Overdrive pulse that cancels the slowest mode of an RC wordline

Statement

A uniform wordline of total resistance R and total capacitance C starts at zero voltage. One end is driven at V₁ for a time T and then at the final level V, with 0 < V < V₁. Define

τ = 4RC/π², ΔV = V₁ − V, ε = ΔV/V, p = ΔV/V₁.

After a plain step to V, the error v − V of the line voltage v decays at the rate 1/τ of the slowest diffusion mode. With the two-level drive this mode is absent from the whole line after the switch if and only if T equals

T₀ = τ ln[V₁/(V₁ − V)] = (4RC/π²) ln(1 + 1/ε). (1)

The remaining error then decays at the asymptotic rate 9/τ, nine times faster. At a time s = t − T₀ > 0 after the switch, every point of the line obeys

|v − V| ≤ (4ΔV/3π) exp(−9s/τ)/[1 − exp(−16s/τ)]. (2)

Premises

(a) The line occupies 0 ≤ x ≤ L. Its resistance R/L and capacitance C/L per unit length are independent of position, time and voltage. The capacitance includes the cell gates, is spread continuously along the line, and ends on conductors at fixed potential. There is no inductance and no leakage.

(b) An ideal voltage source, with no internal resistance, fixes v at x = 0. The end x = L is open, so no current flows there.

(c) Voltages are measured from the idle level of the line, and v = 0 everywhere before t = 0. The source gives V₁ for 0 < t < T and V for t > T, with instantaneous edges.

The results hold under these three premises for any overdrive ε > 0, which corresponds to 0 < p < 1.

Step 1. The diffusion equation

Let i(x,t) be the current in the direction of increasing x. Ohm's law and charge conservation on a short segment give

∂v/∂x = −(R/L) i, (C/L) ∂v/∂t = −∂i/∂x.

Differentiating the first equation with respect to x and eliminating ∂i/∂x gives

∂v/∂t = (L²/RC) ∂²v/∂x². (3)

At the open end i = 0, hence ∂v/∂x = 0. During any interval in which the source holds a constant level U, the difference w = v − U also obeys (3), with the homogeneous boundary conditions

w(0,t) = 0, ∂w/∂x = 0 at x = L. (4)

Step 2. The modes and their rates

The solutions of φ″ = −k²φ that vanish at x = 0 are multiples of sin kx. The condition at the open end requires cos kL = 0. The modes are therefore

φₘ(x) = sin(kₘx), kₘ = mπ/(2L), m = 1, 3, 5, …

All sums over m below run over odd values. By the Sturm–Liouville theorem these functions form a complete set for square-integrable functions on the line.

For two odd indexes m and n,

2φₘφₙ = cos[(m − n)πx/(2L)] − cos[(m + n)πx/(2L)].

Both m − n and m + n are even, so each cosine integrates to zero over the line unless its argument vanishes identically. Thus ∫φₘφₙ dx is L/2 for m = n and zero otherwise; this and all later integrals run from 0 to L. It follows that

w = Σ aₘ(t) φₘ(x), aₘ = (2/L) ∫ w φₘ dx.

To find how aₘ evolves, differentiate under the integral, use (3), and integrate by parts twice. The boundary terms, φₘ ∂w/∂x − w φₘ′, vanish at both ends because w and φₘ both satisfy (4). What remains is

daₘ/dt = −(L²/RC) kₘ² aₘ = −(m²/τ) aₘ. (5)

While the source is constant, each amplitude therefore decays independently as exp(−m²t/τ). The three lowest rates are 1/τ, 9/τ and 25/τ.

The expansion of a constant is needed as well. Since cos(mπ/2) = 0 for odd m, ∫φₘ dx = 1/kₘ = 2L/(mπ), and so

1 = Σ [4/(mπ)] φₘ(x) for 0 < x ≤ L. (6)

Step 3. The line during the pulse

For 0 < t < T take U = V₁. Initially w = −V₁, so by (6) the amplitudes start at −[4/(mπ)]V₁. Equation (5) then gives

v(x,t) = V₁[1 − u(x,t)], (7)

where

u(x,t) = Σ [4/(mπ)] φₘ(x) exp(−m²t/τ). (8)

The same argument with V in place of V₁ gives the response to a plain step, v = V(1 − u). At the far end φₘ(L) takes the values +1, −1, +1, … in turn. With q = exp(−t/τ),

u(L,t) = (4/π)(q − q⁹/3 + q²⁵/5 − …).

For t > 0 the terms alternate in sign and decrease in size, so the sum lies between its first two partial sums:

(4/π)(q − q⁹/3) < u(L,t) < (4/π) q. (9)

The far-end error after a plain step thus decays at the asymptotic rate 1/τ.

Step 4. The switch

The voltage at any point x > 0 is continuous in time at t = T, because the capacitance there is charged through a finite resistance. The reference level U, however, drops from V₁ to V. The difference w therefore rises by the constant ΔV along the line, and by (6) each amplitude rises by 4ΔV/(mπ). Adding this to the amplitude reached at the end of the pulse gives, just after the switch,

aₘ(T) = [4/(mπ)] [ΔV − V₁ exp(−m²T/τ)]. (10)

From then on (5) applies again, and for t > T

v(x,t) − V = Σ aₘ(T) φₘ(x) exp[−m²(t − T)/τ]. (11)

Step 5. Cancellation of the slowest mode

The slowest term of (11) has the amplitude

a₁(T) = (4/π)[ΔV − V₁ exp(−T/τ)]. (12)

This increases strictly with T, from −(4/π)V at T = 0 towards +(4/π)ΔV for long pulses. It therefore has one zero and no other, at

exp(−T/τ) = ΔV/V₁ = p.

Taking the logarithm gives (1).

The position x enters the slowest term through the factor φ₁(x) alone. One switching time consequently removes that term at every position, and by (5) it stays zero afterwards. In terms of the voltage profile, the condition a₁ = 0 reads

∫ [v(x,T₀) − V] sin[πx/(2L)] dx = 0.

At the switch, the excess voltage on one part of the line balances the deficit on the rest when both are weighted with the shape of the slowest mode.

Step 6. The remaining error

At T = T₀ one has V₁ exp(−m²T₀/τ) = V₁ p^(m²) = ΔV p^(m² − 1). Equations (10) and (11) become

v − V = (4ΔV/π) Σ (1/m) [1 − p^(m² − 1)] φₘ(x) exp(−m²s/τ), (13)

with the sum starting at m = 3. Since 0 < p < 1, every square bracket in this sum lies strictly between 0 and 1.

To bound the sum, write m = 3 + 2j with j = 0, 1, 2, … Because j² ≥ j,

m² = 9 + 12j + 4j² ≥ 9 + 16j.

Also 1/m ≤ 1/3 and |φₘ| ≤ 1. The term with index j is therefore no larger in magnitude than

(4ΔV/3π) exp(−9s/τ) exp(−16js/τ).

Summing this geometric series over j proves (2).

The same estimate, summed from j = 1, shows that all terms beyond m = 3 together vanish faster than exp(−9s/τ). At long times the error thus approaches

(4ΔV/3π)(1 − p⁸) sin[3πx/(2L)] exp(−9s/τ). (14)

The factor 1 − p⁸ is not zero, so the largest error on the line decays at the asymptotic rate 9/τ. This completes the proof of the statement. By the sign of the sine in (14), points with 0 < x < 2L/3 finally approach V from above, and points with x > 2L/3 approach it from below.

Step 7. Settling times

Define the settling time as the earliest time, counted from t = 0, after which |v − V| ≤ δV holds on the whole line. Take a tolerance 0 < δ < 8/(3π).

For the plain step, let t_A be the positive root of

(4/π)[exp(−t_A/τ) − (1/3) exp(−9t_A/τ)] = δ. (15)

The left side starts at 8/(3π), passes through one maximum and falls to zero, so this root is unique. By (9) the far end is still outside the tolerance at t_A. The plain step therefore settles later than t_A.

For the pulse, the right side of (2) falls monotonically from infinity to zero. Let s_B be the root of

(4ε/3π) exp(−9s_B/τ)/[1 − exp(−16s_B/τ)] = δ. (16)

The pulsed line settles no later than t_B = T₀ + s_B. Hence t_A/t_B is a lower bound on the factor by which the pulse shortens the settling time.

As δ → 0 both roots grow without limit, and (15) and (16) reduce to

t_A ≈ τ ln[4/(πδ)], t_B ≈ T₀ + (τ/9) ln[4ε/(3πδ)].

The ratio t_A/t_B tends to 9 in this limit. At a finite tolerance it also depends on the time T₀ spent on the pulse itself.

Step 8. An error in the switching time

If the switch occurs at T = T₀ + Δt, equation (12) gives

a₁ = (4ΔV/π)[1 − exp(−Δt/τ)].

A late switch leaves a positive slow mode and an early switch a negative one; either decays at the rate 1/τ. Put κ = πδ/(4ε) and suppose κ < 1. The condition |a₁| ≤ δV, that the slow mode by itself starts within the tolerance, is |1 − exp(−Δt/τ)| ≤ κ. Solving for Δt gives

−τ ln(1 + κ) ≤ Δt ≤ −τ ln(1 − κ). (17)

Numerical illustration

A tungsten buried wordline is represented by a model metal line that obeys premises (a) to (c). Its assumed parameters are an effective resistivity of 200 Ω·nm, a conducting cross-section of 500 nm², a length of 50 μm, a capacitance per length of 2 fF/μm and a final level V = 3 V. All results below belong to this model.

The resistance, resistivity times length over cross-section, is R = 2.0 × 10⁴ Ω, and the capacitance is C = 100 fF. Then RC = 2 ns, the slowest time constant is τ = 0.811 ns, and the next is τ/9 = 90.1 ps.

An overdrive of 10 percent means V₁ = 3.30 V and ΔV = 0.300 V. Equation (1) gives

T₀ = 2.40 τ = 1.94 ns.

The table lists the far-end deficit V − v(L,t). The plain-step column follows from (8). The pulse column follows from (7) at the switch and from (13) afterwards.

| Time | t (ns) | Plain step (mV) | Pulse (mV) |
|---|---|---|---|
| T₀ | 1.94 | 347 | 82.0 |
| T₀ + τ/4 | 2.15 | 270 | 13.3 |
| T₀ + τ/2 | 2.35 | 211 | 1.41 |
| T₀ + τ | 2.75 | 128 | 0.0157 |

Take a tolerance of 1 percent, or δV = 30 mV. By (17), the slow mode starts within this tolerance if the switch is at most 61.3 ps early or 66.3 ps late. By (15), the plain step settles later than t_A = 3.93 ns. By (16), the line switched at T₀ is within the tolerance everywhere once s_B = 136 ps has passed after the switch, that is, by t_B = 2.08 ns. The lower bound on the factor gained in settling time is t_A/t_B = 1.89.

After a switch at T₀, the far-end deficit V − v(L,t) of the model line soon falls nine times as steeply on a logarithmic scale as after a plain step, as the figure shows for V = 3 V and V₁ = 3.30 V. A switch 61.3 ps early, at the limit set by (17), leaves a slow mode that starts at the tolerance of 30 mV. That curve ends up parallel to the plain-step curve, decaying at the rate 1/τ.

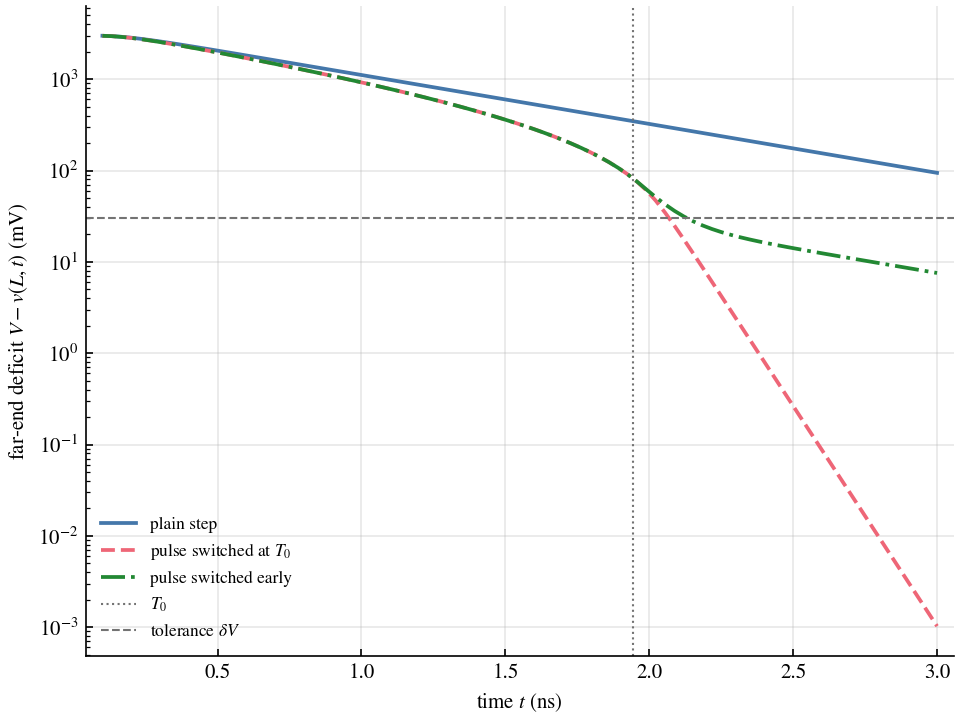

